\section*{Recovery of a reverse-osmosis module at constant pressure}

\textbf{My first attempt below is wrong}: it uses the inlet osmotic pressure along the whole module. The premises that follow hold for both the attempt and its repair.

\subsection*{Premises}

A steady feed flow $Q_0$ passes along a membrane of area $S$ without axial mixing. I label position by the membrane area $s$ already passed and write $Q(s)$ for the flow left in the feed channel. The density is constant, salt is fully rejected, and the osmotic pressure $\pi$ is proportional to the salt concentration $c$. There is no concentration polarisation and no axial pressure loss, so the pressure difference $\Delta p$ across the membrane is uniform. With a uniform water permeability $A$, the volume flux $J$ and the water balance are
\begin{equation}
J=A(\Delta p-\pi),\qquad \frac{dQ}{ds}=-J. \label{eq:flux}
\end{equation}
With $\pi_0$ the inlet osmotic pressure, I define the recovery $Y$ and two dimensionless groups,
\begin{equation}
Y=1-\frac{Q(S)}{Q_0},\qquad a=\frac{\pi_0}{\Delta p},\qquad N=\frac{A\,\Delta p\,S}{Q_0},
\end{equation}
and require $0<a<1$.

My case is brackish well water fed at $Q_0=400$~cm$^3$/s with $\Delta p=15$~bar. I assume a model feed with $\pi_0=3$~bar and a model module with $A=1$~$\mu$m/(s\,bar) and $S=30$~m$^2$; all numbers below belong to this model. They give $a=0.20$ and $N=1.125$.

\subsection*{The wrong attempt}

I subtract the osmotic pressure of the well water from the applied pressure and write
\begin{equation}
J(s)=A(\Delta p-\pi_0)\quad\text{for all } s.\qquad\text{(wrong)} \label{eq:slip}
\end{equation}
This flux is 12~$\mu$m/s. Multiplying by $S$ and dividing by $Q_0$, I get
\begin{equation}
Y_{\mathrm w}=(1-a)N=0.900.\qquad\text{(wrong)} \label{eq:wrong}
\end{equation}

\subsection*{The symptom}

All the salt has to leave in the concentrate, whose flow would be $(1-Y_{\mathrm w})Q_0$. Its osmotic pressure would then be
\begin{equation}
\frac{\pi_0}{1-Y_{\mathrm w}}=30\ \text{bar},
\end{equation}
which exceeds the applied 15~bar. By Eq.~\eqref{eq:flux}, water at the outlet would flow back into the feed channel, while my attempt has it flowing out at the inlet rate. This contradiction arises whenever $N>1$. Worse, for an area above 33.3~m$^2$, Eq.~\eqref{eq:wrong} gives $Y_{\mathrm w}>1$: more product than feed.

\subsection*{The faulty line}

The fault is in Eq.~\eqref{eq:slip}, which extends the inlet flux to the whole membrane. Removing water while retaining salt raises the concentration downstream. The salt balance is $Qc=Q_0c_0$, with $c_0$ the inlet concentration. In terms of the local recovery $y(s)=1-Q(s)/Q_0$ it gives
\begin{equation}
\pi(s)=\frac{\pi_0}{1-y(s)}. \label{eq:salt}
\end{equation}

\subsection*{The mended derivation}

I put Eq.~\eqref{eq:salt} into Eq.~\eqref{eq:flux} and use the scaled area $n=A\,\Delta p\,s/Q_0$:
\begin{equation}
\frac{dy}{dn}=1-\frac{a}{1-y}=\frac{1-a-y}{1-y},\qquad y(0)=0. \label{eq:ode}
\end{equation}
Separating the variables and integrating to the outlet, where $n=N$ and $y=Y$, gives
\begin{equation}
N=\int_0^Y\left(1+\frac{a}{1-a-y}\right)dy, \label{eq:int}
\end{equation}
and therefore
\begin{equation}
\boxed{\,Y+a\ln\frac{1-a}{1-a-Y}=\frac{A\,\Delta p\,S}{Q_0}\,} \label{eq:right}
\end{equation}
The left side rises monotonically from zero at $Y=0$ and diverges as $Y\to1-a$. Each finite area thus has one solution, and it obeys
\begin{equation}
Y<1-a.
\end{equation}
By Eq.~\eqref{eq:salt} this is the statement $\pi(S)<\Delta p$, so the flux stays positive up to the outlet and the symptom is gone.

The integrand of Eq.~\eqref{eq:int} exceeds $1/(1-a)$ for $0<y<1-a$. Hence $N>Y/(1-a)$, or $Y_{\mathrm w}>Y$: the slip overestimates the recovery at every positive area. At the inlet, Eq.~\eqref{eq:ode} gives $y'=1-a$ and $y''=-a(1-a)$, so
\begin{equation}
Y=(1-a)N-\tfrac12a(1-a)N^2+O(N^3).
\end{equation}
My wrong answer is the first term of this series, and its relative excess $Y_{\mathrm w}/Y-1$ starts as $aN/2$.

\subsection*{Size of the error at 15 bar}

Solving Eq.~\eqref{eq:right} numerically, I find $Y=0.703$, below the ceiling $1-a=0.800$, against the wrong value 0.900. The permeate flow is 281~cm$^3$/s instead of 360~cm$^3$/s, so the attempt overstates it by 28\,\%. The concentrate leaves with an osmotic pressure of 10.1~bar, and the outlet flux is 4.90~$\mu$m/s.

Averaging Eq.~\eqref{eq:flux} over the area shows which osmotic pressure I should have subtracted:
\begin{equation}
\bar\pi=\frac1S\int_0^S\pi\,ds=\Delta p\left(1-\frac{Y}{N}\right)=5.63\ \text{bar},
\end{equation}
in place of 3~bar.

With half the area, the attempt gives $Y_{\mathrm w}=0.450$, which lies below the ceiling and passes my check on the concentrate. Yet Eq.~\eqref{eq:right} gives $Y=0.416$, so an excess of 8.2\,\% remains without the symptom.

Finally, I size the module for a target recovery of 0.75. Equation~\eqref{eq:wrong} asks for 25~m$^2$, whereas Eq.~\eqref{eq:right} requires 34.8~m$^2$. A module built on the wrong line would be short of area by 28\,\% and would reach a recovery of 0.629.

How much recovery does added membrane area really buy? I plot $Y$ from Eq.~\eqref{eq:right} and $Y_{\mathrm w}$ from Eq.~\eqref{eq:wrong} against $S$ at $\Delta p=15$~bar, with $Q_0$, $\pi_0$ and $A$ unchanged, and mark the two areas found for the target of 0.75. The curves start with the same slope, but the wrong line runs straight through the ceiling $1-a=0.800$, while the mended curve bends over and approaches it from below, so each added square metre yields less than the one before.

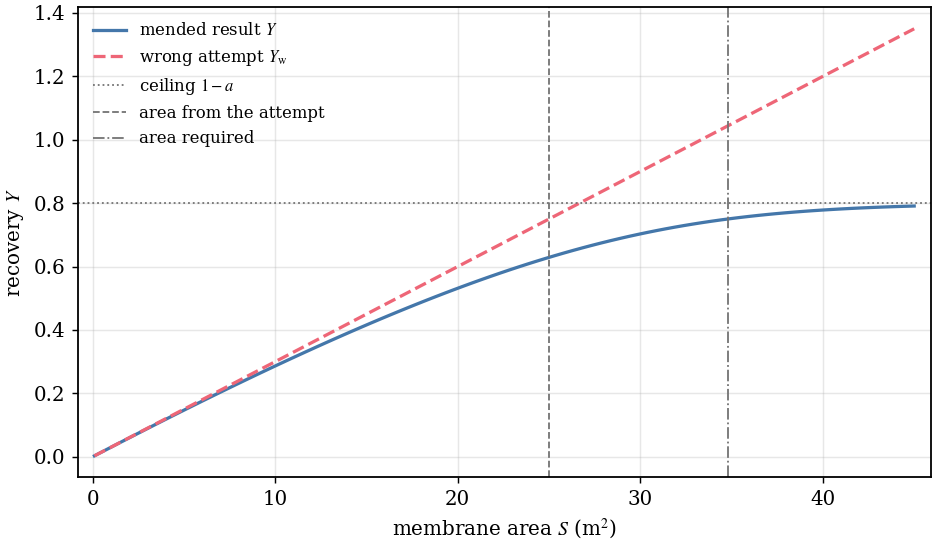

